\section*{How does chlorine clear from a mixed H/Cl layer once the gas is cut?}

I dose a silicon surface with SiH$_4$ and SiH$_2$Cl$_2$ together, then cut both gases and purge at constant temperature. In my model the adsorbed atoms can leave in one way: an H and a Cl combine and desorb as HCl, at a rate proportional to the product of the two coverages. There is more H than Cl on the surface when the purge starts.

What is the chlorine coverage as a function of time? The rate law is second order, so I expected a slow algebraic decay, but my numerical solution ends in an exponential. How long must I purge to get below a chosen chlorine coverage, and what changes if H and Cl start out equal?

\section*{Answer}

The hydrogen excess is conserved while HCl leaves. It turns the second-order law into a first-order one at late times, with rate constant $k$ times the excess. The full time dependence follows in closed form.

\subsection*{Premises and conventions}

Let $\theta_{\mathrm H}$ and $\theta_{\mathrm{Cl}}$ be the numbers of adsorbed H and Cl atoms per surface site. A site holds at most one atom, so $\theta_{\mathrm H}+\theta_{\mathrm{Cl}}\le 1$. The purge starts at $t=0$. The premises for $t\ge 0$ are:

\begin{enumerate}
\item Nothing adsorbs: the supply has stopped, and desorbed HCl is carried away without returning.
\item HCl desorption is the sole exit. No H$_2$ or silicon chloride desorbs, and no H or Cl enters the solid.
\item The number of HCl molecules desorbing per site and unit time is
\begin{equation}
r=k\,\theta_{\mathrm H}\theta_{\mathrm{Cl}}. \label{rate}
\end{equation}
This is a mean-field law: the coverages are uniform and the two species are randomly mixed.
\item The temperature is constant and $k>0$ does not depend on coverage, so $k$ is a constant. Since coverages are pure numbers, $k$ has the unit of inverse time.
\end{enumerate}

The initial chlorine coverage is $c=\theta_{\mathrm{Cl}}(0)>0$.

\subsection*{Step 1: the conserved excess}

Each HCl molecule removes one H and one Cl. Equation \eqref{rate} therefore enters both balances with the same factor:
\begin{equation}
\frac{d\theta_{\mathrm{Cl}}}{dt}=-k\,\theta_{\mathrm H}\theta_{\mathrm{Cl}},\qquad
\frac{d\theta_{\mathrm H}}{dt}=-k\,\theta_{\mathrm H}\theta_{\mathrm{Cl}}. \label{balances}
\end{equation}
Subtracting the first from the second gives
\begin{equation}
\frac{d}{dt}\left(\theta_{\mathrm H}-\theta_{\mathrm{Cl}}\right)=0,
\qquad d\equiv\theta_{\mathrm H}-\theta_{\mathrm{Cl}}=\text{constant}. \label{excess}
\end{equation}
Here $d$ standing alone denotes the excess; in $d/dt$ and $dt$ it is the differential sign. The initial hydrogen coverage is $c+d$.

The excess can be traced to the dose. Suppose that the surface was bare at first, that $n_{\mathrm S}$ molecules of SiH$_4$ and $n_{\mathrm D}$ molecules of SiH$_2$Cl$_2$ were adsorbed per site, and that they dissociated completely. Suppose also that their silicon joined the crystal without changing the number of surface sites, and their H and Cl stayed on the surface. Counting atoms gives
\begin{equation}
\theta_{\mathrm H}=4n_{\mathrm S}+2n_{\mathrm D},\qquad
\theta_{\mathrm{Cl}}=2n_{\mathrm D},\qquad d=4n_{\mathrm S}. \label{dose}
\end{equation}
Dichlorosilane delivers H and Cl in equal numbers, so the excess comes from the silane. If some HCl already desorbs during the dose, both coverages fall by the same amount and $d=4n_{\mathrm S}$ still holds.

\subsection*{Step 2: one linear equation}

Write $y=\theta_{\mathrm{Cl}}$. Equation \eqref{excess} gives $\theta_{\mathrm H}=y+d$, and the chlorine balance becomes
\begin{equation}
\frac{dy}{dt}=-k\,y\,(y+d),\qquad y(0)=c. \label{ode}
\end{equation}
This is nonlinear in $y$ but linear in the reciprocal $u=1/y$. As long as $y>0$,
\begin{equation}
\frac{du}{dt}=-\frac{1}{y^2}\frac{dy}{dt}=\frac{k(y+d)}{y}=k+kd\,u,\qquad u(0)=\frac1c. \label{linear}
\end{equation}
Move the term $kd\,u$ to the left and multiply by $e^{-kdt}$. The left side is then the derivative of a product:
\begin{equation}
\frac{d}{dt}\left(u\,e^{-kdt}\right)=k\,e^{-kdt}.
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}
u(t)\,e^{-kdt}-\frac1c=k\int_0^t e^{-kds}\,ds, \label{integrated}
\end{equation}
where $s$ is the integration variable and the exponent is $-k$ times the excess times $s$. Up to this point nothing has been divided by the excess, so \eqref{integrated} covers the balanced layer too.

\subsection*{Step 3: hydrogen in excess}

For $d>0$ the integral in \eqref{integrated}, including its prefactor $k$, equals $(1-e^{-kdt})/d$. Multiplying by $e^{kdt}$,
\begin{equation}
u(t)=\frac{e^{kdt}}{c}+\frac{e^{kdt}-1}{d}
=\frac{(c+d)\,e^{kdt}-c}{c\,d}.
\end{equation}
Its reciprocal is the chlorine coverage:
\begin{equation}
\boxed{\;\theta_{\mathrm{Cl}}(t)=\frac{d\,c}{(c+d)\,e^{kdt}-c}\;}\qquad (d>0). \label{main}
\end{equation}
At $t=0$ the denominator is $d$ and the result is $c$, as required.

The division by $y$ was legitimate. If $y$ reached zero at some finite time, $u$ would diverge there, whereas the expression for $u$ is finite at every finite $t$. Hence $y$ stays positive and \eqref{main} holds for all $t\ge0$.

Adding $d$ gives the hydrogen coverage,
\begin{equation}
\theta_{\mathrm H}(t)=\frac{d\,(c+d)\,e^{kdt}}{(c+d)\,e^{kdt}-c}, \label{hydrogen}
\end{equation}
and dividing \eqref{main} by \eqref{hydrogen} leaves
\begin{equation}
\frac{\theta_{\mathrm{Cl}}}{\theta_{\mathrm H}}=\frac{c}{c+d}\,e^{-kdt}. \label{ratio}
\end{equation}
The ratio of the coverages is thus a single exponential from the first moment of the purge, although neither coverage is. As $t\to\infty$ the chlorine goes to zero and the hydrogen to $d$.

\subsection*{Step 4: equal coverages}

For $d=0$ the integrand in \eqref{integrated} is 1, so $u=1/c+kt$ and
\begin{equation}
\boxed{\;\theta_{\mathrm{Cl}}(t)=\theta_{\mathrm H}(t)=\frac{c}{1+kct}\;}\qquad (d=0). \label{balanced}
\end{equation}
This is the algebraic decay you expected. It is also the limit of \eqref{main}: at fixed $t$, $e^{kdt}=1+kdt+O(d^2)$, so the denominator of \eqref{main} is $d\,(1+kct)+O(d^2)$, and the factor $d$ cancels.

Excess hydrogen speeds up the clearing at every $t>0$ for the same $c$ and $k$. To see this, multiply \eqref{integrated} by $e^{kdt}$ and replace $s$ by $t-s$ in the integral:
\begin{equation}
\frac{1}{\theta_{\mathrm{Cl}}(t)}=\frac{e^{kdt}}{c}+k\int_0^t e^{kds}\,ds>\frac1c+kt\qquad(d>0).
\end{equation}
The right side is the reciprocal of the balanced coverage \eqref{balanced}.

\subsection*{Step 5: why the tail is exponential}

Dividing the chlorine balance by $\theta_{\mathrm{Cl}}$ gives the fractional loss rate
\begin{equation}
-\frac{1}{\theta_{\mathrm{Cl}}}\frac{d\theta_{\mathrm{Cl}}}{dt}=k\,\theta_{\mathrm H}(t). \label{fractional}
\end{equation}
With $d>0$ it falls from $k(c+d)$ towards $kd$. Hydrogen cannot drop below its excess, so the remaining chlorine keeps finding partners. With $d=0$ the partners disappear together with the chlorine, and the fractional rate falls to zero.

For $d>0$, multiplying \eqref{main} by $e^{kdt}$ and letting $t\to\infty$ gives the tail
\begin{equation}
\theta_{\mathrm{tail}}(t)=\frac{d\,c}{c+d}\,e^{-kdt}. \label{tail}
\end{equation}
Comparison with \eqref{ratio} shows that $\theta_{\mathrm{tail}}=d\,\theta_{\mathrm{Cl}}/\theta_{\mathrm H}$. Therefore
\begin{equation}
\frac{\theta_{\mathrm{Cl}}}{\theta_{\mathrm{tail}}}=\frac{\theta_{\mathrm H}}{d}=1+\frac{\theta_{\mathrm{Cl}}}{d}. \label{tailerror}
\end{equation}
The exponential takes over once the chlorine coverage is small compared with the hydrogen excess. Its amplitude is $dc/(c+d)$, which is less than $c$ because the early loss is faster than the late one.

\subsection*{Step 6: the purge time}

Let $f$ be the chlorine coverage to be reached, with $0<f<c$. At that moment $\theta_{\mathrm H}=f+d$, and \eqref{ratio} reads
\begin{equation}
\frac{f}{f+d}=\frac{c}{c+d}\,e^{-kdt_f}.
\end{equation}
Solving for the time,
\begin{equation}
t_f=\frac{1}{kd}\ln\frac{c\,(f+d)}{f\,(c+d)}\qquad(d>0). \label{time}
\end{equation}
For equal coverages, \eqref{balanced} gives instead
\begin{equation}
t_f^{(0)}=\frac1k\left(\frac1f-\frac1c\right)\qquad(d=0). \label{time0}
\end{equation}

The cost of another factor of ten in cleanliness shows the difference. Replacing $f$ by $f/10$ and subtracting,
\begin{equation}
t_{f/10}-t_f=\frac{1}{kd}\ln\frac{f+10d}{f+d},\qquad
t^{(0)}_{f/10}-t^{(0)}_f=\frac{9}{kf}. \label{decade}
\end{equation}
As $f\to0$ the first increment approaches the constant $(\ln 10)/(kd)$, while the second grows without bound.

\subsection*{Step 7: the sign of the excess}

The integration leading to \eqref{main} needs $d\neq0$, not $d>0$. For a chlorine-rich layer, with $d<0$ and $c+d>0$, the same formula applies, but now $e^{kdt}\to0$ and
\begin{equation}
\theta_{\mathrm{Cl}}(t)\to\frac{d\,c}{-c}=-d=|d|.
\end{equation}
The hydrogen runs out and the surplus chlorine stays. Under the stated premises a long enough purge can therefore bring the chlorine below any chosen positive coverage if $d\ge0$, but not below $|d|$ if $d<0$.

\subsection*{Numerical illustration: purge after co-dosing}

Take a model silicon surface, initially bare, that has adsorbed $n_{\mathrm S}=$ 0.05 molecules of SiH$_4$ and $n_{\mathrm D}=$ 0.15 molecules of SiH$_2$Cl$_2$ per site, with no desorption before the purge starts. Equation \eqref{dose} gives $c=$ 0.3, an initial hydrogen coverage of 0.5 and an excess $d=$ 0.2. The total coverage, 0.8, is below one. The rate constant is an assumed parameter, $k=$ 0.5 s$^{-1}$, so the times below belong to this model.

The fractional loss rate \eqref{fractional} starts at 0.25 s$^{-1}$ and tends to $kd=$ 0.10 s$^{-1}$. For comparison, the last column omits the silane and keeps the dichlorosilane dose and $k$. Then $d=0$, and both coverages start at 0.3.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $\theta_{\mathrm{Cl}}$, H excess & $\theta_{\mathrm H}$, H excess & $\theta_{\mathrm{Cl}}$, no silane\\
\hline
0 & 0.3000 & 0.5000 & 0.3000\\
10 & 0.0566 & 0.2566 & 0.1200\\
20 & 0.0177 & 0.2177 & 0.0750\\
40 & 0.0022 & 0.2022 & 0.0429\\
\hline
\end{tabular}
\end{center}

Let the purge end at $f=$ 0.001. With the hydrogen excess, \eqref{time} gives
\begin{equation}
t_f=\frac{1}{kd}\ln\frac{c\,(f+d)}{f\,(c+d)}=\text{47.9 s}.
\end{equation}
At that time the coverage exceeds its exponential tail by a fraction $f/d$, or 0.50 percent, according to \eqref{tailerror}. Without silane, \eqref{time0} gives 1993 s, which is 41.6 times as long. In this model, the hydrogen left by the silane shortens the purge by that factor.

The time $t$ since the start of the purge runs along the horizontal axis of the figure, and the chlorine coverage is plotted on a logarithmic scale for $k=$ 0.5 s$^{-1}$ and $c=$ 0.3, with the excess $d=$ 0.2 and without silane. With the hydrogen excess the coverage bends onto the straight line of its exponential tail \eqref{tail} and crosses the target $f$. Without silane the curve keeps flattening and stays far above the target over the whole range shown.

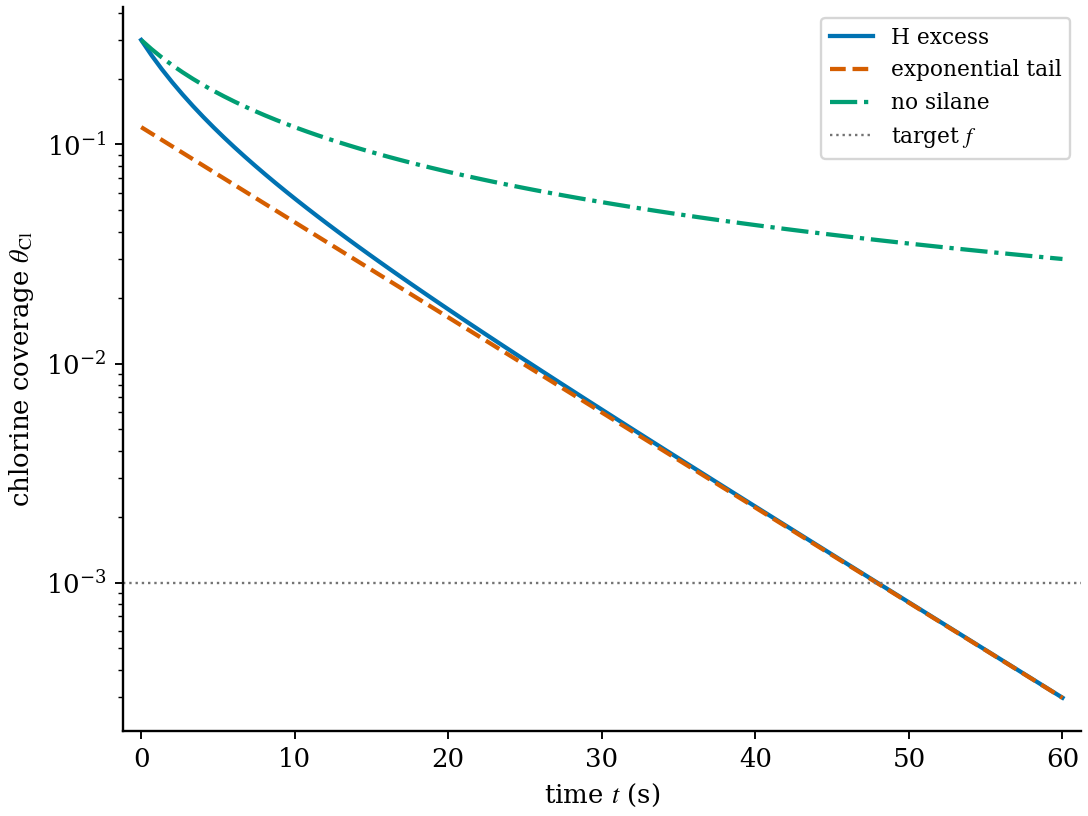

